Appendix: Dose needed for coherent X-ray imaging of a small voxel

Conventions. A monochromatic plane wave of wavelength λ, wavenumber k = 2π/λ and photon energy E = hc/λ travels along +z and varies as exp(ikz − iωt). The classical electron radius is rₑ = e²/(4πε₀mₑc²). The material is described by a complex scattering density ν = n₁ − i n₂, in electrons per volume, where n₁ shifts the phase and n₂ ≥ 0 absorbs. Its modulus is n = √(n₁² + n₂²). The fluence F is the number of incident photons per area. Dose is absorbed energy per mass, in J/kg.

The voxel is a cube of side d with two faces normal to the beam. Three premises hold throughout: the side is much larger than the wavelength (d ≫ λ), so that scattering is confined to small angles and the polarisation factor is 1; the illumination is coherent across the object; and scattered photons are counted with unit efficiency, separately from the direct beam.

Problem 1. The wave behind a thin sheet

A sheet of thickness s and scattering density ν lies normal to the beam. Each electron at distance R from the observer adds the wave −rₑ exp(ikR)/R for unit incident amplitude. Find the wave on the far side, and from it the transmission of a block of thickness d.

Solution. Place the observer a distance z behind the sheet. A ring of radius u in the sheet has area 2πu du and lies at R = √(z² + u²), so that u du = R dR. The factor R cancels the 1/R of the spherical wave, and the sum over the sheet is

ψₛ = −2π rₑ ν s ∫ exp(ikR) dR, with R from z to ∞.

The integral is given a definite value by a damping factor exp[−η(R − z)], with η → 0 at the end. Setting R = z + x gives

exp(ikz) ∫₀^∞ exp(−ηx)(cos kx + i sin kx) dx = exp(ikz) (η + ik)/(η² + k²) → (i/k) exp(ikz).

Since 2π/k = λ, the scattered wave is

ψₛ = −i rₑ λ ν s exp(ikz).

The sheet therefore multiplies the incident wave by 1 − i rₑλνs. This is a phase retardation or advance of the total wave according to the sign of n₁; with the stated time factor, positive n₁ gives a phase advance relative to vacuum.

Now divide a block of thickness d into M equal sheets. When forward waves travel along straight lines through the block, and backward waves are left out, the factors multiply:

τ = lim (1 − i rₑλνd/M)^M = exp(−i rₑλνd), for M → ∞.

Here τ is the transmission relative to the same path in vacuum. An equivalent refractive index follows by writing τ = exp[ik(n_r − 1)d]:

n_r = 1 − rₑλ²ν/(2π).

Problem 2. Attenuation from the same density

Express the linear attenuation coefficient μ through n₂.

Solution. Insert ν = n₁ − i n₂ in the transmission:

τ = exp(−i a − b), with a = rₑλn₁d and b = rₑλn₂d.

The transmitted intensity is |τ|² = exp(−2b). By definition it is also exp(−μd). Hence

μ = 2 rₑ λ n₂, and b = μd/2.

The coefficient μ thus fixes the absorptive part of the scattering density. The two quantities cannot be chosen independently in a calculation of dose.

Problem 3. Coherent cross-section of one voxel

Find the number of photons that a voxel scatters out of a beam of fluence F, to leading order in rₑλnd ≪ 1.

Solution. Behind the voxel, the wave is τ times the incident wave over an area d². Elsewhere it is the incident wave. The scattered wave is the difference between the two situations with and without the voxel, namely τ − 1 over the area d² and zero elsewhere. It carries

N = F d² |τ − 1|²

photons. With the transmission of Problem 2,

|τ − 1|² = 1 + exp(−2b) − 2 exp(−b) cos a.

Expanding to second order in the pair a, b gives

|τ − 1|² = a² + b² = rₑ²λ²n²d².

The cross-section σ = N/F is therefore

σ = rₑ² λ² n² d⁴.

Two powers of d come from the illuminated area, and two from the square of the amplitude, which grows in proportion to the thickness. Absorption enters the scattered wave through n₂² on the same footing as the phase shift through n₁².

If the voxel has surroundings of density ν′ in place of vacuum, the scattered wave is the difference of two transmissions. To leading order that difference is −i rₑλd(ν − ν′). The same cross-section then holds with n = |ν − ν′|, so n is the modulus of the contrast.

Problem 4. The same cross-section from the diffraction pattern

Obtain σ by summing the far-field intensity over all directions. Find also the share of photons inside the square |q_x| < 2π/d, |q_y| < 2π/d, where q is the change of wavevector.

Solution. For weak scattering the amplitudes of the volume elements add with their phases:

dσ/dΩ = rₑ² n² |∫ exp(−iq·r) d³r|².

Along one transverse edge the integral is

∫ exp(−iq_x x) dx = d sin(q_x d/2)/(q_x d/2), with x from −d/2 to d/2.

The y integral has the same form. Under the premise d ≫ λ the longitudinal phase q_z d is small over the angles that carry the scattering, and the z integral is d. With the definition S(x) = sin²x/x²,

dσ/dΩ = rₑ² n² d⁶ S(q_x d/2) S(q_y d/2).

At small angles the solid angle is dΩ = dq_x dq_y/k², and the limits may be carried to infinity under the same premise. Substituting x = q_x d/2 turns each transverse integral into (2/d) ∫ S(x) dx.

An antiderivative of S is Si(2x) − sin²x/x, where Si(x) is the integral of sin(t)/t from 0 to x. Since Si tends to π/2, the integral of S over the whole axis is π. Each transverse integral is therefore 2π/d, and

σ = rₑ² n² d⁶ (2π/d)²/k² = rₑ² λ² n² d⁴.

This agrees with Problem 3. The near-field calculation counts photons as they leave the voxel, and the far-field calculation counts them as they arrive at the detector.

For the stated square, x runs from −π to π on each axis. The term sin²x/x vanishes at both ends, so each axis contributes 2 Si(2π) out of π. The share is

[2 Si(2π)/π]² = 0.815.

A detector restricted to this square needs a fluence larger by the inverse of the share, 1.23, to record the same number of photons.

Problem 5. From scattered photons to surface dose

A mean number P of scattered photons is required from one voxel. The material has mass density ρ, and every attenuated photon deposits its full energy E at the depth where it is removed from the beam. Find the dose at the entrance surface.

Solution. The required fluence is F = P/σ. Down to a depth z, the energy absorbed per area is FE[1 − exp(−μz)]. The mass per area down to that depth is ρz. The surface dose is the limit of their ratio for z → 0:

D = lim FE[1 − exp(−μz)]/(ρz) = μFE/ρ.

Inserting the fluence and the cross-section gives the dose law

D = P μ E/(ρ rₑ² λ² n² d⁴).

At fixed material, wavelength and photon number, halving the voxel side multiplies the dose by 16. Solving for the side gives the inverse statement

d = [P μ E/(ρ rₑ² λ² n² D)]^(1/4).

A tenfold increase in permitted dose therefore reduces the side by a factor of 1.78.

For a voxel in vacuum, Problem 2 supplies μ = 2rₑλn₂. Together with E = hc/λ this removes μ and E:

D = 2 P h c n₂/(ρ rₑ λ² n² d⁴), with n² = n₁² + n₂².

This form shows the two roles of absorption: n₂ in the numerator deposits energy, while n₂² in the denominator contributes to the scattered signal.

Problem 6. What the photon number means

The incident photons obey Poisson statistics and scatter independently. There is no background. Relate P to the relative fluctuation of the count and to the chance that a voxel goes unnoticed.

Solution. Independent selection of photons from a Poisson stream leaves a Poisson stream. The scattered count then has mean P and variance P, so its relative standard deviation is

√P/P = 1/√P.

The probability of recording no photon from a voxel that is present is exp(−P). An empty voxel in vacuum gives no count at all, because its contrast is zero.

For P = 25, the relative standard deviation is 0.20, and the probability of no count is 1.39 × 10⁻¹¹. Since P = 1/ε² for a relative standard deviation ε, the dose law may also be written

D = μE/(ε² ρ rₑ² λ² n² d⁴).

Halving the relative fluctuation at fixed voxel side costs four times the dose. Halving the voxel side at fixed relative fluctuation costs sixteen times the dose.

Problem 7. Correction for finite phase and absorption

The leading-order law neglects higher powers of a and b. Keep the full transmission of the voxel, require the same P, and find the dose averaged over the voxel's depth to the next order.

Solution. The full scattered intensity can be arranged as

|τ − 1|² = 2 exp(−b)(cosh b − cos a).

The fluence needed is P/(d²|τ − 1|²). The fraction of the incident energy absorbed in the voxel is 1 − exp(−2b), and the mass per area is ρd. The mean dose is therefore

D̄ = P E [1 − exp(−2b)]/(ρ d³ |τ − 1|²).

Write 1 − exp(−2b) = 2 exp(−b) sinh b. The two factors exp(−b) cancel. Division by the surface-dose law D, with μd = 2b and σ = d²(a² + b²), leaves

D̄/D = (sinh b/b)(a² + b²)/[2(cosh b − cos a)].

The expansions needed are

sinh b/b = 1 + b²/6 + …

2(cosh b − cos a)/(a² + b²) = 1 + (b² − a²)/12 + …

The second line uses b⁴ − a⁴ = (b² − a²)(b² + a²). Dividing gives

D̄/D = 1 + (a² + b²)/12 + …

There is no first-order correction. To first order in b, the scattered intensity is below its leading-order value a² + b² by the factor 1 − b, which raises the required fluence, but the average energy deposition is below that at the surface by the same factor. These two effects cancel at first order in b. The remaining correction is one twelfth of σ/d², the fraction of photons incident on the voxel that it scatters.

Problem 8. A line made of voxels

A straight line has a square cross-section of side d and length L = Md. The beam meets it at right angles to its length and to one of its side faces. Find the total number of scattered photons at the fluence that gives P photons for one isolated voxel.

Solution. The line occupies an area Md² as seen along the beam, and its thickness is d everywhere. The exit wave is τ − 1 over that whole area. The total is

N_line = F M d² |τ − 1|² = M P

to leading order. The number per voxel remains P, although the waves of neighbouring voxels interfere.

The diffraction pattern confirms this. For M voxels along x, the sum of phase factors multiplies the single-voxel intensity by sin²(Mx)/sin²x, where x = q_x d/2. The product with S(x) is sin²(Mx)/x². Its integral over the whole axis is Mπ, as the substitution y = Mx shows. Interference redistributes photons among directions and leaves their total equal to the sum of the separate voxels.

Voxels stacked along the beam behave differently. For mλ ≪ d the longitudinal phase q_z md is small over the angles that carry the scattering, and a column of m voxels has transmission exp(−i rₑλνmd). If also rₑλnmd ≪ 1, it scatters m²P photons through the area d². The single-voxel law applies directly to the line of thickness d considered here.

Problem 9. Photoresist line in vacuum at 500 eV

Consider a freestanding model photoresist line with a square cross-section of side 20 nm and a length of 200 nm, oriented as in Problem 8. The model has an assumed mass density of 1.2 g/cm³, an assumed attenuation length 1/μ of 1000 nm and an assumed phase-shifting density n₁ of 250 electrons/nm³. Each voxel has the side of the line and must scatter P = 25 photons. Find the surface dose, examine the premises, and find the smallest voxel permitted by a dose budget of 10⁷ J/kg.

Solution.

Step 1: scattering density. The wavelength is

λ = hc/E = 2.48 nm.

Problem 2 gives the absorptive density

n₂ = μ/(2rₑλ) = 71.6 electrons/nm³.

In vacuum the contrast is the full density of the resist:

n = √(n₁² + n₂²) = 260 electrons/nm³.

Step 2: cross-section and fluence. For one voxel,

σ = rₑ²λ²n²d⁴ = 0.528 nm².

The required fluence is

F = P/σ = 47.3 photons/nm².

Step 3: dose. The dose law gives

D = PμE/(ρσ) = 3.16 × 10⁶ J/kg.

The line contains 10 voxels and scatters 250 photons in total at this fluence.

The same model parameters give the following values for lines of other widths, each divided into cubes of its own side:

d = 20 nm: σ = 0.528 nm², D = 3.16 × 10⁶ J/kg
d = 30 nm: σ = 2.67 nm², D = 6.24 × 10⁵ J/kg
d = 40 nm: σ = 8.45 nm², D = 1.97 × 10⁵ J/kg

The first and last rows differ by a factor of 2 in side and of 16 in dose.

Step 4: weak scattering. For the 20 nm voxel, the phase is a = 0.0349 rad and the amplitude attenuation exponent is b = 0.0100. The full expression of Problem 7 gives D̄/D − 1 = 1.10 × 10⁻⁴, in agreement with (a² + b²)/12 = 1.10 × 10⁻⁴.

Step 5: small angles. At the first zero of the transverse pattern, sin θ = λ/d. Half the longitudinal phase is there

χ = q_z d/2 in magnitude = (πd/λ)[1 − √(1 − λ²/d²)] = 0.196 rad.

The z integral left out of Problem 4 multiplies the intensity in that direction by sin²χ/χ² = 0.987. Setting this factor to 1 is the small-angle premise of the dose law.

Step 6: absorbed and scattered photons. To leading order a voxel absorbs Fμd³ photons and scatters Fσ. Their ratio is

μd³/σ = μ/(rₑ²λ²n²d) = 15.1.

This ratio varies as 1/d. A smaller voxel thus absorbs more photons for each one it scatters.

Step 7: dose budget. Solving the dose law for the side at D = 10⁷ J/kg gives

d = 15.0 nm.

At this side the longitudinal factor of Step 5 is 0.977. The budget permits a voxel smaller than the 20 nm line, by the fourth root of the ratio between the two doses.

The surface dose D is plotted against the voxel side d on logarithmic axes for the model resist in vacuum at 500 eV, with P = 25 scattered photons per voxel, a mass density of 1.2 g/cm³, an attenuation length of 1000 nm and n₁ = 250 electrons/nm³ held fixed. It falls with increasing side as a straight line of slope −4 and crosses the budget of 10⁷ J/kg at d = 15.0 nm. Voxels to the left of this crossing need more dose than the budget allows.

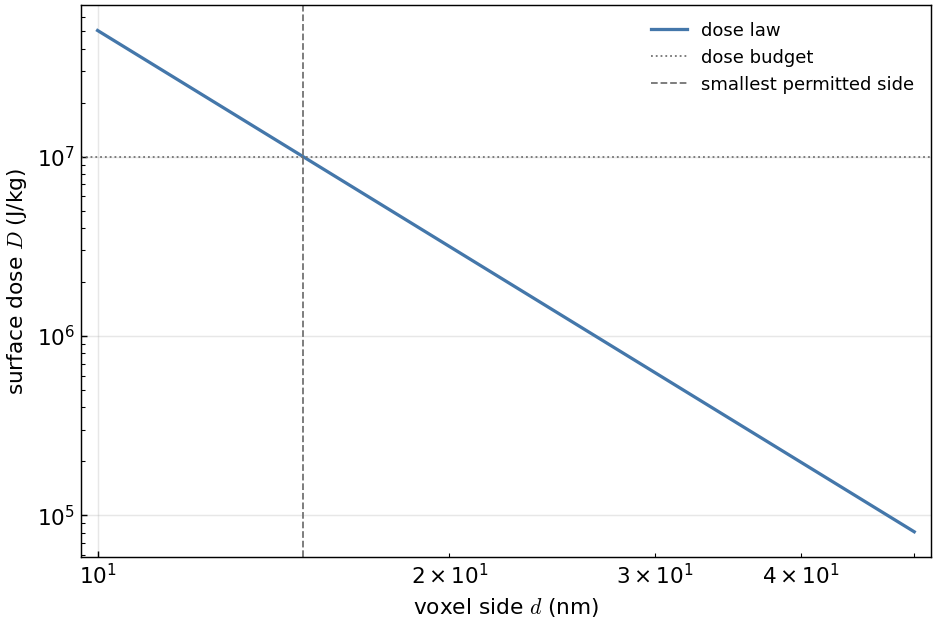

For the model photoresist line at 500 eV, the inverse fourth-power law therefore sets a surface dose of 3.16 × 10⁶ J/kg for 25 scattered photons per 20 nm voxel. The value rests on the assumed density, attenuation length and phase-shifting density, and on coherent illumination, weak scattering, small angles and local energy deposition.